# The product assumption in the Hartree–Fock solution of the delta two-electron ion

Restricted Hartree–Fock theory places two electrons in one spatial orbital, so the position of one electron is statistically independent of the position of the other. For two electrons on a line with contact interactions, both the Hartree–Fock energy and the first correction to this assumption have closed forms. We derive them and evaluate them for a model semiconductor wire that is the one-dimensional analogue of Li⁺.

## Model and units

Take a wire whose electrons are restricted to one transverse subband, with parabolic dispersion and effective mass $m^*$. Two electrons repel through the contact potential $g\,\delta(x_1-x_2)$ with $g>0$. A fixed centre at the origin attracts each of them with the potential $-Zg\,\delta(x)$. The strength $g$ has the dimension of energy times length. The pure number $Z$ is the ratio of attraction to repulsion and plays the role of the nuclear charge.

Measure lengths and energies in the units

$$\ell=\frac{\hbar^2}{m^*g},\qquad E_u=\frac{m^*g^2}{\hbar^2},$$

with the zero of energy at the subband edge. The Hamiltonian becomes

$$H=-\frac12\left(\partial_1^2+\partial_2^2\right)-Z\delta(x_1)-Z\delta(x_2)+\delta(x_1-x_2).\tag{1}$$

We consider the spin singlet, whose spatial wave function $\Psi(x_1,x_2)$ is symmetric. A single electron at the centre has the energy $-Z^2/2$. A two-electron state of energy $E$ therefore has the ionisation energy $I=-Z^2/2-E$. Integrals without limits run over the whole line.

## Where the assumption enters

The assumption under study is the product form

$$\Psi(x_1,x_2)=\phi(x_1)\,\phi(x_2),\tag{2}$$

with a positive, normalised orbital $\phi$. It enters at the first step, when the expectation value of (1) is written as

$$E[\phi]=\int\phi'^2\,dx-2Z\phi(0)^2+J,\qquad J=\int\phi^4\,dx.\tag{3}$$

For a general state the repulsion energy is the contact density $P=\int|\Psi(x,x)|^2dx$, which is the probability density for zero separation of the electrons. The product form replaces $P$ by $J$, a quantity fixed by the one-electron density. The remaining steps to the Hartree–Fock energy add no further approximation.

Making (3) stationary at fixed norm gives

$$-\tfrac12\phi''-Z\delta(x)\phi+\phi^3=\varepsilon\phi,\qquad \varepsilon=-\tfrac12q^2,\tag{4}$$

where $\varepsilon$ is the orbital energy and $q>0$ is the decay constant. Away from the origin, $\phi''=q^2\phi+2\phi^3$. Multiplying by $\phi'$ and integrating, with $\phi\to0$ at infinity, gives $\phi'^2=q^2\phi^2+\phi^4$. The solution that is continuous and decays on both sides is

$$\phi(x)=\frac{q}{\sinh(q|x|+c)},\qquad c>0.\tag{5}$$

Two conditions fix $q$ and $c$. Integrating (4) across the origin gives $\phi'(0^+)=-Z\phi(0)$, or $q\coth c=Z$. Normalisation gives $2q(\coth c-1)=1$. Hence

$$q=Z-\tfrac12,\qquad \coth c=\frac Zq,$$

which requires $Z>1/2$. The substitution $v=\coth(q|x|+c)$ gives the repulsion energy,

$$J=2q^3\int_1^{Z/q}(v^2-1)\,dv=\frac Z2-\frac16.$$

Multiplying (4) by $\phi$, integrating and comparing with (3) shows that $2\varepsilon$ counts the repulsion twice. The energy is therefore

$$E_{\rm HF}=2\varepsilon-J=-Z^2+\frac Z2-\frac1{12}.\tag{6}$$

For comparison, insert the scaled exponential $\sqrt\zeta\,e^{-\zeta|x|}$ into (3). The result $\zeta^2-2Z\zeta+\zeta/2$ has its minimum $-(Z-\tfrac14)^2$ at $\zeta=Z-\tfrac14$. Optimising the whole shape of the orbital thus gains $1/48$ over the best exponential.

The energy (6) lies below $-Z^2/2$ when $Z^2-Z+\tfrac16>0$. Within the range $Z>1/2$, restricted Hartree–Fock theory therefore binds the second electron for $Z>\tfrac12(1+1/\sqrt3)$, that is, above 0.789.

## What the product leaves out

Introduce the separation $r=x_1-x_2$ and the midpoint $X=(x_1+x_2)/2$. The kinetic operator becomes $-\partial_r^2-\tfrac14\partial_X^2$. Integrating the Schrödinger equation across $r=0$ at fixed $X\ne0$ gives

$$\partial_r\Psi\big|_{r=0^+}-\partial_r\Psi\big|_{r=0^-}=\Psi\big|_{r=0}.$$

A positive eigenfunction must have a V-shaped notch along the line on which the electrons meet. The product $\phi(X+r/2)\,\phi(X-r/2)$ is smooth there: its left side is zero, while its right side is $\phi(X)^2>0$. It is therefore not an eigenfunction, and by the variational principle the ground-state energy $E$ lies strictly below $E_{\rm HF}$. The difference

$$E_c=E-E_{\rm HF}<0$$

is the correlation energy. We now drop (2) and find the leading term of $E_c$.

## Expansion in 1/Z

With $y=Zx$, the Hamiltonian reads

$$H=Z^2\left[h(y_1)+h(y_2)+\frac1Z\,\delta(y_1-y_2)\right],\qquad h=-\frac12\frac{d^2}{dy^2}-\delta(y).$$

The repulsion is now a perturbation of strength $1/Z$. The operator $h$ has one bound state, $u_0=e^{-|y|}$, with energy $-1/2$. Its even and odd continuum states, with energy $k^2/2$ and $k>0$, are

$$u_k^+=\frac{k\cos ky-\sin k|y|}{\sqrt{\pi(1+k^2)}},\qquad u_k^-=\frac{\sin ky}{\sqrt\pi}.$$

Both are normalised to $\delta(k-k')$. The even states satisfy $u'(0^+)=-u(0)$, and the odd states vanish at the centre.

The unperturbed ground state $u_0(y_1)u_0(y_2)$ has the scaled energy $-1$. It is nondegenerate and lies $1/2$ below the continuum, so Rayleigh–Schrödinger perturbation theory applies for large $Z$. The first-order coefficient is $\int u_0^4\,dy=1/2$, and

$$E=-Z^2+\frac Z2+e_2+O(1/Z),\qquad e_2=-\sum_{(m,n)\ne(0,0)}\frac{M_{mn}^2}{\Delta_{mn}}.\tag{7}$$

Here $M_{mn}=\int u_0^2\,u_mu_n\,dy$, and $\Delta_{mn}$ is the scaled excitation energy. The sum runs over ordered pairs of one-electron states and includes integration over the continuum.

The first two terms of (7) agree with (6), so the product assumption first affects $e_2$. By parity, $M_{mn}$ vanishes when one state is even and the other odd. Three contributions remain: one electron excited to an even state, both excited to even states, and both excited to odd states.

The matrix elements follow from the Laplace integrals of $\cos\omega y$ and $\sin\omega y$ with weight $e^{-\beta y}$ over $y>0$. These equal $\beta/(\beta^2+\omega^2)$ and $\omega/(\beta^2+\omega^2)$, respectively. For the sums we need

$$\int_0^\infty\frac{k^2\,dk}{(k^2+\alpha^2)(k^2+\beta^2)}=\frac{\pi}{2(\alpha+\beta)},\tag{8}$$

$$\int_0^\infty\frac{k^2\,dk}{(k^2+\alpha^2)^2(k^2+\beta^2)^2}=\frac{\pi}{4\alpha\beta(\alpha+\beta)^3}.\tag{9}$$

Both hold when $\alpha$ and $\beta$ have positive real parts. Partial fractions give (8), and differentiating it with respect to $\alpha$ and $\beta$ gives (9).

### One electron excited

The excitation energy is $(1+k^2)/2$, and the matrix element is

$$M_1(k)=\int u_0^3\,u_k^+\,dy=\frac{4k}{(9+k^2)\sqrt{\pi(1+k^2)}}.$$

Either electron can be the excited one, which gives a factor of 2. Equation (9) with $\alpha=1$ and $\beta=3$ yields

$$e_s=-\frac{64}{\pi}\int_0^\infty\frac{k^2\,dk}{(1+k^2)^2(9+k^2)^2}=-\frac1{12}.$$

This is the constant in (6). To see why, change the orbital from $u_0$ to $u_0+\chi/Z$. To first order, the product changes by $[u_0(y_1)\chi(y_2)+\chi(y_1)u_0(y_2)]/Z$. It can therefore reproduce any symmetric excitation of one electron, but at this order it has no component with both electrons excited. The leading correlation energy is the sum of the two remaining contributions.

### Matrix elements with both electrons excited

For wave numbers $k$ and $p$, the excitation energy is $\Delta=1+(k^2+p^2)/2$. Define

$$A=\frac1{4+(k-p)^2},\qquad B=\frac1{4+(k+p)^2},\qquad D=\frac1{AB}.$$

Writing products of sines and cosines as sums gives, for two odd states,

$$M_-=\frac2\pi(A-B)=\frac{8kp}{\pi D}.$$

For two even states, the same expansion gives $A$ the coefficient $kp+1+(k-p)^2/2=\Delta$. It gives $B$ the coefficient $kp-1-(k+p)^2/2=-\Delta$. Including the normalisation factors,

$$M_+=\frac{\Delta\,M_-}{\sqrt{(1+k^2)(1+p^2)}}.$$

The two contributions to $e_2$ are

$$e_\pm=-\int_0^\infty\!\!\int_0^\infty\frac{M_\pm^2}{\Delta}\,dk\,dp.$$

### Even pairs

Use the identity

$$\frac{\Delta}{(1+k^2)(1+p^2)}=\frac12\left(\frac1{1+k^2}+\frac1{1+p^2}\right).$$

Since $M_-$ is symmetric in $k$ and $p$, the two terms contribute equally, and

$$e_+=-\frac{64}{\pi^2}\int_0^\infty\frac{k^2\,dk}{1+k^2}\int_0^\infty\frac{p^2\,dp}{D^2}.$$

The denominator factorises as $D=[p^2+(2+ik)^2][p^2+(2-ik)^2]$. By (9), the inner integral is $\pi/[4^4(4+k^2)]$. Equation (8) then gives

$$e_+=-\frac1{4\pi}\int_0^\infty\frac{k^2\,dk}{(1+k^2)(4+k^2)}=-\frac1{24}.$$

This part of the wave function is unchanged when one electron is reflected through the centre. It correlates the distances of the two electrons from the centre.

### Odd pairs

Put $k=\sqrt s\cos\theta$ and $p=\sqrt s\sin\theta$. Then $dk\,dp=\tfrac12\,ds\,d\theta$ and $D=(4+s)^2-s^2\sin^22\theta$, so

$$e_-=-\frac{16}{\pi^2}\int_0^\infty\frac{s^2\,ds}{2+s}\int_0^{\pi/2}\frac{\sin^22\theta\;d\theta}{\left[(4+s)^2-s^2\sin^22\theta\right]^2}.$$

For $a>0$ and $b<a^2$,

$$\int_0^{\pi/2}\frac{d\theta}{a^2-b\sin^22\theta}=\frac{\pi}{2a\sqrt{a^2-b}}.$$

Differentiate this with respect to $b$ and set $a=4+s$ and $b=s^2$. The angular integral in $e_-$ becomes $\pi/\{4(4+s)[8(2+s)]^{3/2}\}$. The substitution $s=2(t^2-1)$ removes the square root:

$$e_-=-\frac1{4\pi}\int_1^\infty\frac{(t^2-1)^2}{t^4(t^2+1)}\,dt.$$

The integrand equals $t^{-4}-3t^{-2}+4/(1+t^2)$, and its integral is $\pi-8/3$. Hence

$$e_-=-\frac14+\frac2{3\pi}.$$

This part of the wave function changes sign when one electron is reflected. It shifts probability between configurations with the electrons on the same side of the centre and on opposite sides.

## The first correction

The three contributions add up to $e_2=-\tfrac38+\tfrac2{3\pi}$. Subtracting (6) from (7) leaves

$$E_c=C+O(1/Z),\qquad C=e_++e_-=\frac2{3\pi}-\frac7{24}.\tag{10}$$

The value of $C$ is −0.07946, of which even pairs supply −0.04167 and odd pairs −0.03779. In physical units the correction is $C\,m^*g^2/\hbar^2$. At this order it depends on the mass and the repulsion but not on the strength of the centre.

The correction to the contact density follows from the Hellmann–Feynman theorem. Multiply the repulsion in (1) by a factor $w$. The series (7) becomes $-Z^2+wZ/2+w^2e_2+\dots$, and its derivative at $w=1$ is

$$P=\frac Z2+2e_2+O(1/Z)=J+2C+O(1/Z).\tag{11}$$

The same theorem gives the attraction energy as $Z\,\partial E/\partial Z=-2Z^2+Z/2+O(1/Z)$. To this order it equals the Hartree–Fock value $-2Z\phi(0)^2$, because $\phi(0)^2=Z^2-q^2=Z-\tfrac14$. Correlation thus lowers the repulsion energy by $2|C|$ and the total energy by $|C|$, so it raises the kinetic energy by $|C|$.

## Size for the Li⁺ analogue

Set $Z$ = 3. The orbital (5) then has $q$ = 2.5 and $c$ = 1.199. For the model wire, assume an effective mass of 0.2 electron masses and a repulsion strength $g$ of 50 meV nm. These assumed parameters give $\ell$ = 7.62 nm and $E_u$ = 6.56 meV. Values in meV belong to this model, while the scaled values depend on $Z$ alone.

| Description | $E/E_u$ | $I/E_u$ | $I$ (meV) | $P\ell$ |
|---|---|---|---|---|
| Product of scaled exponentials | -7.5625 | 3.0625 | 20.10 | 1.375 |
| Hartree–Fock product | -7.5833 | 3.0833 | 20.23 | 1.333 |
| With the first correction, (10) and (11) | -7.6628 | 3.1628 | 20.75 | 1.174 |

The first correction lowers the energy of the model wire by 0.521 meV. This is 3.81 times the gain from replacing the best exponential by the Hartree–Fock orbital, so dropping the product form matters more here than refining the orbital within it.

Relative to the Hartree–Fock values, the correction increases the magnitude of the total energy by 1.05 % and the ionisation energy by 2.58 %. It reduces the contact density by 11.9 %, the largest of the three relative changes. The ratios show how this scales: $|C/E_{\rm HF}|$ falls as $1/Z^2$ at large $Z$, whereas $2|C|/J$ falls as $1/Z$.

The plot below shows the three relative changes against $Z$ on logarithmic axes, using only the leading terms of (10) and (11), which are independent of $m^*$ and $g$ in scaled units; the vertical line marks the Li⁺ analogue at $Z$ = 3. The two energy curves become parallel at large $Z$, where both fall as $1/Z^2$. The change in the contact density is the largest throughout and falls more slowly, so the product form improves faster for the energies than for the probability density that the electrons meet.

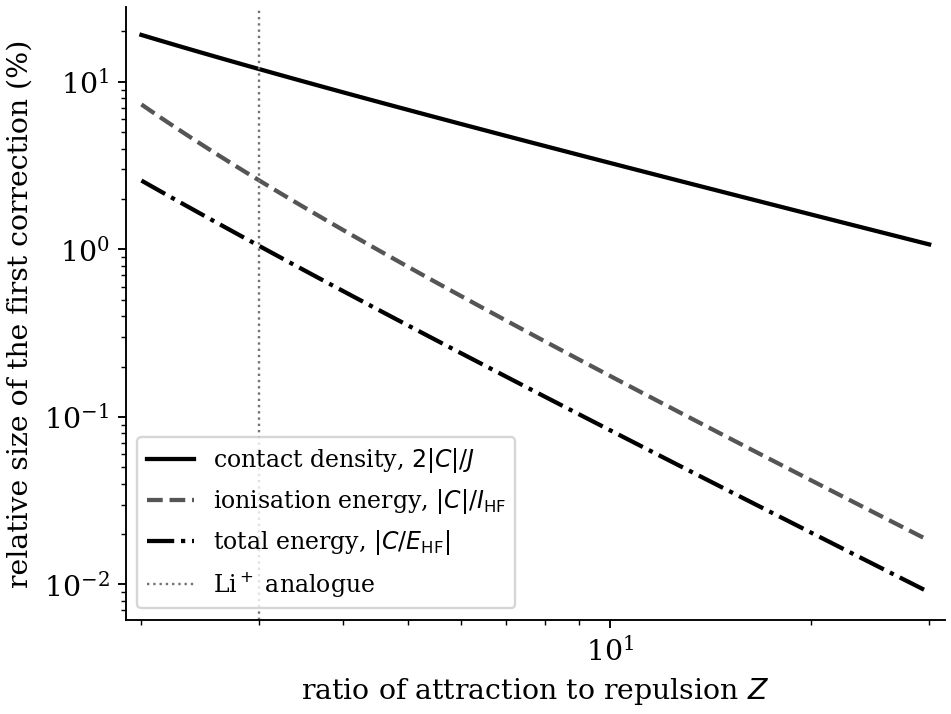

These results rest on one parabolic subband, a fixed centre, contact interactions and a spin singlet. Equation (6) holds for $Z>1/2$. Equations (10) and (11) are expansions for large $Z$, and the last row of the table gives their values with the terms of order $1/Z$ and beyond omitted.